# Particle-scale removal rate and its pressure exponent

I want the removal rate of a polished surface from the groove of a single abrasive particle, and then the power of the applied pressure that it follows. That power is not fixed by the groove. It also depends on how the pad shares out its load.

My conventions:

- $R$ is the particle radius, $F$ the load on one particle, and $H$ the hardness, meaning the mean normal pressure on a plastic contact.
- $p$ is the applied pressure, load per nominal wafer area. $p_c$ is the mean pressure inside the real pad contacts.
- $n$ is the number of active particles per nominal area, and $v$ their speed relative to the wafer.
- $RR$ is the volume removed per nominal area and time, so it is a speed.

## Problem 1. The groove of one particle

**A sphere is pressed into a flat surface and dragged along it. What cross-section does it cut?**

*Solution.* I take the sphere as undeformed in the plastic stage. I also let the full contact circle of radius $a$ carry the load while the sphere slides, as in a static indentation, and I ignore pile-up. Then $F=\pi a^2H$, and

$$a=\left(\frac{F}{\pi H}\right)^{1/2}.$$

For $a\ll R$ the sphere is a parabola near its lowest point. At lateral distance $y$ from the centre line the groove has depth $(a^2-y^2)/(2R)$, so its greatest depth is $\delta=a^2/(2R)$. The section is

$$S=\int_{-a}^{a}\frac{a^2-y^2}{2R}\,dy=\frac{2a^3}{3R}.$$

To see what the parabola costs, I compare it with the circular segment,

$$R^2\arcsin\frac aR-a\sqrt{R^2-a^2}=\frac{2a^3}{3R}+\frac{a^5}{5R^3}+\dots$$

The first correction is a fraction $3a^2/(10R^2)$ of the leading term.

The load convention affects the prefactor. If the leading half of the circle alone carried the load, then $F=\pi a^2H/2$. At given $F$ this doubles $a^2$ and multiplies $S$ by $2^{3/2}$. The power of $F$ stays at $3/2$ either way. I keep the full circle below.

## Problem 2. From one groove to a removal rate

**The pad presses on each particle with its contact pressure $p_c$. What is the removal rate?**

*Solution.* I let $p_c$ act on the projected area of the particle:

$$F=\pi R^2p_c,\qquad a=R\left(\frac{p_c}{H}\right)^{1/2}.$$

The condition $a\ll R$ now reads $p_c\ll H$. Inserting $a$ into $S$ gives

$$S=\frac23R^2\left(\frac{p_c}{H}\right)^{3/2}.$$

The particles are held by the pad and travel at $v$. I assume that the whole groove section leaves the surface, and that each particle meets a surface flat enough for Problem 1 to apply. One particle then removes the volume $Sv$ per time, and $n$ of them per area give

$$\boxed{RR=\frac23\,n\,v\,R^2\left(\frac{p_c}{H}\right)^{3/2}}$$

The applied pressure enters through $n$ and $p_c$. If $n\propto p^{\alpha}$ and $p_c\propto p^{\beta}$ at fixed $v$, $R$ and $H$, then

$$RR\propto p^{m},\qquad m=\alpha+\tfrac32\beta.$$

The remaining task is to find $\alpha$ and $\beta$ for a given pad.

## Problem 3. Does the particle indent plastically?

**Problem 1 presumes a plastic contact. What contact pressure does that need?**

*Solution.* I use an elastic, perfectly plastic picture: the mean pressure under the particle follows Hertz until it reaches $H$, and then stays there. Let $E_s$ be the contact modulus of the pair,

$$\frac1{E_s}=\frac1{M_1}+\frac1{M_2},\qquad M_i=\frac{E_i}{1-\nu_i^2},$$

with Young's moduli $E_i$ and Poisson ratios $\nu_i$. Hertz's contact radius obeys $a_e^3=3FR/(4E_s)$. With $F=\pi R^2p_c$ the elastic mean pressure becomes

$$p_e=\frac{F}{\pi a_e^2}=\left(\frac{16E_s^2\,p_c}{9\pi^2}\right)^{1/3}.$$

The particle radius has cancelled. Setting $p_e=H$ gives the threshold

$$p_c^{*}=\frac{9\pi^2H^3}{16E_s^2}.$$

For $p_c>p_c^{*}$ an elastic contact would need more than $H$, so in this picture the plastic law of Problem 1 takes over. Since $R$ is absent, a larger particle does not help to cross the threshold.

## Problem 4. A pad with identical summits

**A pad touches the wafer with $N$ equal spherical summits per nominal area, each of radius $\rho$. How does the removal rate depend on $p$?**

*Solution.* Each summit carries $W=p/N$. I treat the wafer as rigid against the pad, write $M$ for the pad's plane-strain modulus, and assume frictionless elastic contacts of radius $b\ll\rho$. Hertz gives $b^3=3W\rho/(4M)$, so

$$p_c=\frac{W}{\pi b^2}=\frac1\pi\left(\frac pN\right)^{1/3}\left(\frac{4M}{3\rho}\right)^{2/3}\propto p^{1/3}.$$

Thus $\beta=1/3$. I assign this mean pressure to every particle in the contact. Two ways of counting the particles now give two exponents.

*Fixed number.* Each summit holds the same number of particles at every load. Then $\alpha=0$ and

$$RR\propto p_c^{3/2}\propto p^{1/2}.$$

*Fixed coverage.* Particle footprints $\pi R^2$ cover a fixed fraction $\theta$ of the real contact area. Force balance sets the contact area per nominal area to $\varphi=p/p_c$, hence

$$n=\frac{\theta\varphi}{\pi R^2}=\frac{\theta p}{\pi R^2p_c}\propto p^{2/3}.$$

Now $m=2/3+1/2=7/6$. For this pad $m=\alpha+1/2$, so the square-root law needs $\alpha=0$, an active number that does not change with $p$.

## Problem 5. A pad with exponentially distributed summits

**Let the summit heights $z>0$ have the distribution $e^{-z/s}/s$. What becomes of the exponent?**

*Solution.* There are $\eta$ summits per nominal area, and the wafer sits at height $d>0$. A summit with $z>d$ is compressed by $t=z-d$. By Hertz it carries the load $\frac43M\rho^{1/2}t^{3/2}$ on the area $\pi\rho t$. Summits act independently. The shift from $z$ to $t$ pulls out a common factor $e^{-d/s}$:

$$p=\eta e^{-d/s}\int_0^\infty\frac43M\rho^{1/2}t^{3/2}\,\frac{e^{-t/s}}{s}\,dt=\eta e^{-d/s}M\sqrt{\pi\rho}\,s^{3/2},$$

$$\varphi=\eta e^{-d/s}\int_0^\infty\pi\rho t\,\frac{e^{-t/s}}{s}\,dt=\eta e^{-d/s}\,\pi\rho s.$$

The separation $d$ drops out of the ratio:

$$p_c=\frac p\varphi=M\left(\frac{s}{\pi\rho}\right)^{1/2}.$$

More load brings more contact area at the same mean pressure, so $\beta=0$. With fixed coverage, $n=\theta p/(\pi R^2p_c)\propto p$ and $\alpha=1$. The boxed rate turns into Preston's law,

$$RR=k_P\,p\,v,\qquad k_P=\frac{2\theta}{3\pi}\,\frac{p_c^{1/2}}{H^{3/2}}.$$

At fixed $\theta$ the Preston coefficient $k_P$ does not depend on particle size: the groove section grows as $R^2$, while the number of particles falls as $R^{-2}$.

## Problem 6. Silica on passivated copper

**Silica particles polish copper that carries a passivating film. Find the groove, the removal rate, and the effect of doubling the applied pressure.**

*Solution.* The operating point is $p=$ 15 kPa and $v=$ 1 m/s. The other inputs are assumed parameters of a model system:

- particle radius $R=$ 50 nm and silica plane-strain modulus 75 GPa;
- hardness of the passivated surface $H=$ 1 GPa and film thickness 2 nm;
- contact pressure $p_c=$ 10 MPa at the operating point, and coverage $\theta=$ 0.02 there.

Each particle is assumed to meet a restored film. $RR$ counts the volume of passivated surface material.

**Plasticity first.** I give the elastic half-space the response of the copper below the film. The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. For an isotropic medium I take the bulk modulus and the Reuss shear modulus,

$$B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{5}{4/(C_{11}-C_{12})+3/C_{44}},$$

and from them the plane-strain modulus

$$M_{\rm Cu}=\frac{4G(3B+G)}{3B+4G}.$$

This gives $B=$ 137 GPa, $G=$ 40.1 GPa and $M_{\rm Cu}=$ 127 GPa. Together with the silica, $E_s=$ 47.1 GPa. An elastic contact would then need a mean pressure of 1.59 GPa, which exceeds $H$. Equivalently, the threshold $p_c^{*}=$ 2.50 MPa lies below the assumed $p_c$. The plastic groove law applies within the model.

**The groove.** The steps of Problems 1 and 2 give:

| Quantity | Value |
|---|---|
| load $F$ | 78.5 nN |
| contact radius $a$ | 5.00 nm |
| depth $\delta$ | 0.250 nm |
| section $S$ | 1.67 nm² |

The depth is smaller than the film thickness, so the groove stays inside the film. The first correction to the parabolic section is 0.30 %.

**The rate.** The coverage fixes $n=$ 3.82 × 10⁵ cm⁻², and the boxed formula yields

$$RR=\text{6.37}\ \text{nm/s}.$$

The Preston coefficient at this point is $k_P=$ 4.24 × 10⁻¹³ Pa⁻¹.

I can count the same removal by passes. Grooves of width $2a$ cross a given point at the mean rate $2anv$, so the mean interval between passes is 26.2 ms. Each pass takes off the mean depth $S/(2a)=a^2/(3R)=$ 0.167 nm. Depth divided by interval returns $RR$. That interval is the mean time the film has to recover between passes.

**Doubling the pressure.** I tune $N$ in the identical-summit pad and $s$ in the exponential pad so that both have the assumed $p_c$ at 15 kPa. All three cases then start from the same rate and part as $p$ rises:

| Pad and particle count | $m$ | $RR$ at 15 kPa (nm/s) | $RR$ at 30.0 kPa (nm/s) |
|---|---|---|---|
| identical summits, fixed $n$ | 1/2 | 6.37 | 9.00 |
| exponential heights, fixed $\theta$ | 1 | 6.37 | 12.7 |
| identical summits, fixed $\theta$ | 7/6 | 6.37 | 14.3 |

The contact pressure does not fall in any row, so the contact stays plastic. At the doubled pressure the deepest groove in the table is 0.315 nm, still within the film.

Doubling the pressure is one step along the power laws $RR\propto p^m$, which are plotted here from the common operating point at 15 kPa upward, with $v$, $R$ and $H$ held fixed. The curve for identical summits with fixed $n$ flattens and falls well behind the other two. At fixed $\theta$ the two pads stay much closer together, with the identical summits slightly above Preston's straight line.

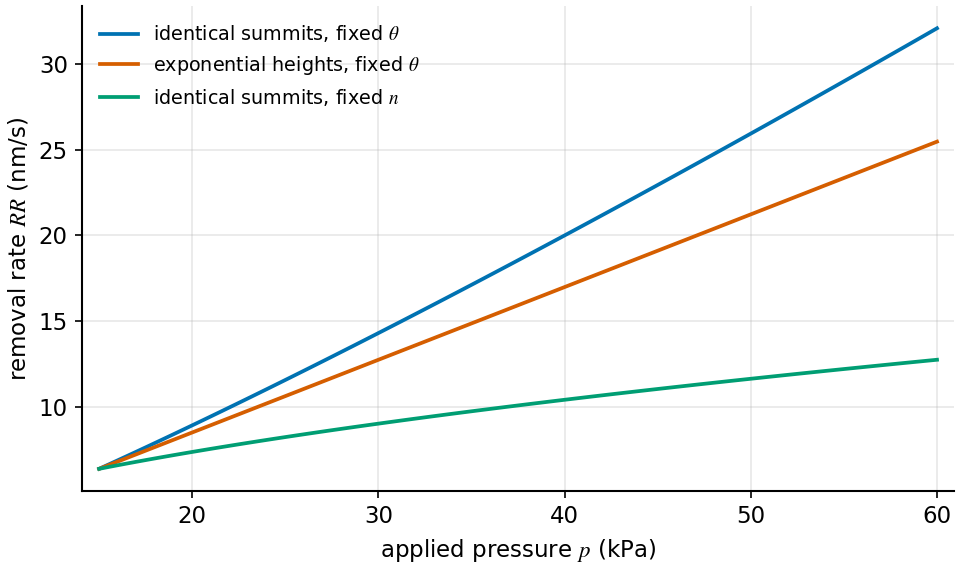

The particle contributes the same factor $(p_c/H)^{3/2}$ in every row. The pad decides whether extra load makes each groove larger, which gives $p^{1/2}$ at fixed $n$, or makes more grooves of the same size, which gives Preston's $p^1$.